Power window for steady laser reflow of one joint

A laser melts a solder bump that stands on a pad. The bump absorbs the power P at its top. The heat passes through the solder, of thermal resistance R_s, to the pad, and from the pad through the resistance R_p to a stage at temperature T_0. The solder melts at T_m, and its top must stay below T_max. In the steady state the solder is molten down to the pad, without overheating at the top, if and only if

(T_m − T_0)/R_p < P < (T_max − T_0)/(R_p + R_s).   (1)

Such a power exists if and only if

R_s/R_p < (T_max − T_m)/(T_m − T_0).   (2)

The comments below take up the statement phrase by phrase.

1. "a solder bump that stands on a pad"

The bump is an upright cylinder of radius a, height h and cross-section A = πa². It keeps this shape when it melts. The laser power is absorbed uniformly over the top face, and no heat leaves through the side wall. The pad is a thin metal plate of the same radius, and it is isothermal at the temperature T_p. The height z is measured upward from the pad, and heat flow is counted positive when it runs down, from the top towards the stage.

The solder is solid below T_m and liquid above it, with no undercooling or superheating. Each phase has a constant thermal conductivity, k_s for the solid and k_l for the liquid. Heat moves in the solder by conduction. The temperatures are ordered as T_0 < T_m < T_max.

2. "absorbed power P"

P is the part of the beam power that turns into heat in the bump. If the top absorbs a fixed fraction α of the beam, the beam power is P/α. Both ends of (1) are then divided by the same α when they are stated for the beam, and (2) does not change.

3. "in the steady state"

Let H be the enthalpy per volume, latent heat included, and q the heat flux density. Energy conservation reads ∂H/∂t = −div q. In the steady state the left side is zero, so the same heat crosses every horizontal section of the bump. What enters at the top is P, so P crosses each section and P arrives at the pad.

This explains why no latent heat stands in (1). A melting front that moves with speed v takes up latent heat at a rate proportional to v. A steady front has v = 0, so the heat flux is the same on both of its sides. Latent heat affects the energy needed to reach the steady state, but not the power that maintains it.

4. "thermal resistance R_s"

The flux enters uniformly at the top and the lower face is isothermal, so a temperature that depends on z alone satisfies all the conditions. In a fully liquid bump Fourier's law gives, with heat counted downward,

P/A = k_l dT/dz.

Integration from the pad upward gives T(z) = T_p + Pz/(k_l A). At z = h this is

T_top − T_p = P R_s,   R_s = h/(k_l A).

R_s is thus the resistance of the liquid bump. The solid bump has another one, R_sol = h/(k_s A). Comments 6 and 7 show why the liquid value belongs in (1).

5. "from the pad through the resistance R_p"

R_p is defined by T_p − T_0 = P R_p. It contains everything between the pad and the stage and is taken as independent of temperature. Adding the two drops gives

T_p = T_0 + P R_p,   (3)
T_top = T_0 + P(R_p + R_s) for a fully liquid bump.   (4)

The pad temperature (3) does not contain R_s. In the steady state the pad receives P whatever the solder above it is like, so its temperature follows from P and R_p.

6. "molten down to the pad"

For P > 0 the temperature rises with z in either phase, because dT/dz = P/(kA) is positive. The coldest solder therefore touches the pad and the hottest is at the top. If the solder at the pad is above T_m, all of it is.

The bump is fully molten when T_p > T_m. With (3) this becomes P R_p > T_m − T_0, and division by the positive R_p gives the left half of (1):

P > P_min = (T_m − T_0)/R_p.

No conductivity of the solder was used, so the bound holds whether the bump starts solid or liquid. At P = P_min the pad face sits exactly at T_m. There the rule of comment 1 does not decide between solid and liquid, which is why the inequality is strict.

7. "without overheating at the top"

The left half of (1) makes the whole bump liquid, so (4) applies with the liquid resistance. The hottest solder is at the top. The demand T_top < T_max becomes P(R_p + R_s) < T_max − T_0, and hence

P < P_max = (T_max − T_0)/(R_p + R_s).

The two halves of (1) are thus not derived independently. The first fixes the phase, and the phase fixes the R_s that enters the second.

8. "melts", said of the top and of the joint

A molten top does not prove a molten joint. As P rises from zero, the bump is first solid throughout, and its top is at T_0 + P(R_p + R_sol). The top reaches T_m at

P_on = (T_m − T_0)/(R_p + R_sol).

This is smaller than P_min, since its denominator is larger. Between P_on and P_min a liquid cap rests on a solid foot. Let the foot occupy the fraction x of the height. Its upper face is at T_m, so

T_m = T_0 + P(R_p + x R_sol),
x = [(T_m − T_0)/P − R_p]/R_sol.   (5)

At P = P_on this gives x = 1, and at P = P_min it gives x = 0. The foot shrinks steadily between these powers, because (T_m − T_0)/P falls as P rises.

The liquid cap has the resistance (1 − x)R_s. The top is therefore at

T_top = T_m + P(1 − x)R_s
= T_m + P R_s − (R_s/R_sol)(T_m − T_0 − P R_p).   (6)

The last form is linear in P with the positive slope R_s + R_p R_s/R_sol. At P_min its last term vanishes and (6) joins (4) without a jump. At P_on it joins the solid branch at T_m. The steady top temperature thus rises with power over the whole range. A rising power ramp that is slow enough to pass through steady states never makes the top hotter than it is at the end of the ramp.

9. "such a power exists if and only if"

An open interval of numbers is non-empty exactly when its lower end is below its upper end. The question is therefore the sign of P_max − P_min. Write T_max − T_0 as (T_max − T_m) + (T_m − T_0) and use a common denominator:

P_max − P_min
= [(T_max − T_m)R_p + (T_m − T_0)R_p − (T_m − T_0)(R_p + R_s)] / [R_p(R_p + R_s)]
= [(T_max − T_m)R_p − (T_m − T_0)R_s] / [R_p(R_p + R_s)].   (7)

The denominator is positive. The difference is positive exactly when (T_m − T_0)R_s < (T_max − T_m)R_p. Division by R_p and by T_m − T_0, both positive, gives (2). Each step can be reversed, so (2) is necessary and sufficient.

The order T_0 < T_m is needed for the last division. If the stage is hotter than T_m, it melts the solder at P = 0, and no lower limit on the laser power remains.

10. "R_s/R_p", read as a temperature

Set the power to P_min. The pad is then at T_m, and the top is hotter by

P_min R_s = (T_m − T_0)R_s/R_p.

Condition (2) says that this excess must be smaller than the margin T_max − T_m. The two resistances divide the temperature drop as resistors in series divide a voltage. To lift the pad by T_m − T_0, the top must be lifted above the pad by R_s/R_p times as much.

If (2) fails, the top is at T_max or above when the pad reaches T_m. By comment 8 the top temperature rises with power, so the limit is then reached at P_min or before it. More power does not help such a joint, and less power leaves it unmelted at the pad.

11. "to a stage at temperature T_0"

Solving (2) for the stage temperature gives the least preheat that opens the window:

T_0 > T_m − (R_p/R_s)(T_max − T_m).   (8)

Preheating lowers both ends of the window. One kelvin more at the stage lowers P_min by 1/R_p and P_max by 1/(R_p + R_s), each times one kelvin. The first amount is larger, so the window widens at the rate

d(P_max − P_min)/dT_0 = 1/R_p − 1/(R_p + R_s) = R_s/[R_p(R_p + R_s)].

The sink acts in a way that may surprise. A smaller R_p, which means a pad better coupled to the stage, raises R_s/R_p and can close the window. The pad is then held near T_0, and the heat flow needed to lift it to T_m produces a large drop across the solder.

12. "the heat passes through the solder", when some of it does not

Suppose the top also loses heat to surroundings at T_a through a constant conductance G, with T_a ≤ T_0. Let Q be the heat that enters the solder. Everything from comment 3 onward holds with Q in place of P, so Q must lie in the window (1). The absorbed power is

P = Q + G(T_top − T_a) = Q[1 + G(R_p + R_s)] + G(T_0 − T_a).   (9)

This rises strictly with Q. It maps the interval for Q onto an interval for P, and an empty interval onto an empty one. Loss from the top moves the window to higher power but leaves criterion (2) as it is. Loss from the side wall is not covered, because the heat flow would then vary with height.

13. "the resistance R_p", when the pad stands on silicon

Let the pad rest on a thin barrier layer of thermal conductance g per area, and let a second isothermal metal plate of radius a lie between this layer and the silicon. The layer carries uniform flux between two isothermal faces, so its resistance is 1/(gA). The silicon is taken as a half-space of constant conductivity k_Si that tends to T_0 far from the joint. Its face passes no heat outside the plate.

The spreading resistance of the silicon follows from one function. Let ζ be the depth below the face, ρ the distance from the axis and r² = ρ² + ζ². Define

u(ρ, ζ) = ½ ∫ ds / √(ρ² + (ζ + is)²), with s from −a to a,

where the root has a positive real part. For ζ > 0 each integrand is the point-source solution 1/r with its depth shifted by is. The shift does not affect derivatives with respect to ζ, so each integrand satisfies Laplace's equation, and u does too. The contributions of s and −s are complex conjugates, so u is real.

Under the plate, let ζ → 0 with 0 < ρ < a. The integrand is bounded in size by 1/√|ρ² − s²|, which is integrable, so the limit may be taken inside the integral. For |s| > ρ the integrand becomes imaginary, and s and −s cancel. What remains is

u = ∫ ds/√(ρ² − s²) from 0 to ρ = π/2.

On the axis the integrand is 1/(ζ + is), which gives u = arctan(a/ζ), and this also tends to π/2. The limit does not depend on ρ, so u is constant over the plate, as an isothermal plate requires. For ρ > a the same integral is smooth through ζ = 0 and even in ζ, because the change s → −s undoes a change of sign of ζ. Its derivative with respect to ζ is zero there, and no heat crosses the free face. Far away u tends to a/r.

Let θ be the temperature above T_0 in the silicon and θ_a its value at the plate. Then θ = (2/π)θ_a u meets all the conditions. It is the one bounded continuous solution: the difference of two solutions, continued evenly across the free face, is harmonic outside the plate and zero on the plate and at infinity, and the maximum principle makes it zero everywhere.

In the steady state the heat from the plate crosses every large hemisphere. There θ tends to 2aθ_a/(πr), and the heat flow is

P = 2πr² · k_Si · 2aθ_a/(πr²) = 4 k_Si a θ_a.

The silicon thus has the resistance 1/(4k_Si a). The layer and the silicon are in series:

R_p = 1/(gπa²) + 1/(4k_Si a).   (10)

14. "exists", read as a limit on bump height

With R_s = h/(k_l πa²) and (10), criterion (2) becomes

h < h_max = k_l [1/g + πa/(4k_Si)] (T_max − T_m)/(T_m − T_0).   (11)

The bracket grows with a, so a wider pad on the same layer allows a taller bump. A layer that conducts better, with larger g, allows less height, in agreement with comment 11.

15. "power", and where to set it

Let the absorbed power vary by a fraction ε to either side of its set value P. The joint stays in the window if P(1 − ε) > P_min and P(1 + ε) < P_max. Dividing the second condition by the first gives (1 + ε)/(1 − ε) < P_max/P_min, or

ε < (P_max − P_min)/(P_max + P_min).   (12)

The set value P = (P_min + P_max)/2 admits every ε allowed by (12), since it places P_min and P_max at equal distances. No other set value tolerates a larger symmetric fraction.

16. The window in numbers: an indium bump on a silicon detector

The model bump has a = 10 µm and h = 10 µm. The stage is preheated to 400 K, and the top may not reach 500 K. For the indium the model assumes a melting temperature of 430 K and conductivities of 40 W/(m K) for the liquid and 80 W/(m K) for the solid. The barrier layer has an assumed conductance of 5 W/(mm² K). For silicon the compiled conductivity is 130 W/(m K) (Ioffe Institute, temperature not stated), and the model uses it as a constant. The results belong to this model.

The resistances are
liquid bump: R_s = 796 K/W
solid bump: R_sol = 398 K/W
barrier layer: 637 K/W
silicon: 192 K/W
layer and silicon together: R_p = 829 K/W.

The ratio R_s/R_p is 0.960, and (2) allows values below 2.33. The window is open:

P_min = 36.2 mW,   P_max = 61.5 mW.

The top begins to melt at P_on = 24.5 mW, before the pad does. Equations (3), (4) and (6) give three steady states:

P = 30 mW: pad 424.9 K, top 443.6 K, solid foot left
P = 48.9 mW: pad 440.5 K, top 479.4 K, inside the window
P = 70 mW: pad 458.0 K, top 513.7 K, top too hot

In the first state the foot takes up the fraction 0.430 of the height, by (5). The second state is the midpoint of the window. By (12) it tolerates a variation of up to 25.9 % to either side.

The plot below shows the steady temperatures of the pad and of the top of this bump against the absorbed power, with the stage held at 400 K. The top passes T_m before the pad does, and it rises most steeply while a solid foot remains. Between P_min and P_max the pad is above T_m and the top is still below T_max.

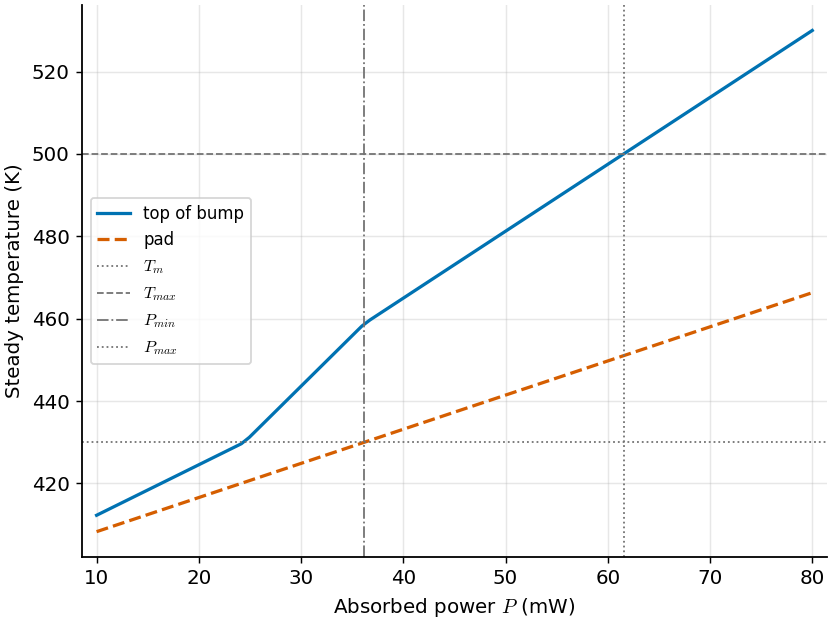

The preheat is what opens this window. By (8) the stage must be hotter than 357.1 K. With a stage at 300 K the bound in (2) falls to 0.538, below the ratio of this joint. Melting at the pad would then need 157 mW and would put the top at 554.8 K, above the limit. With the preheated stage, (11) allows bump heights up to 24.3 µm at this radius.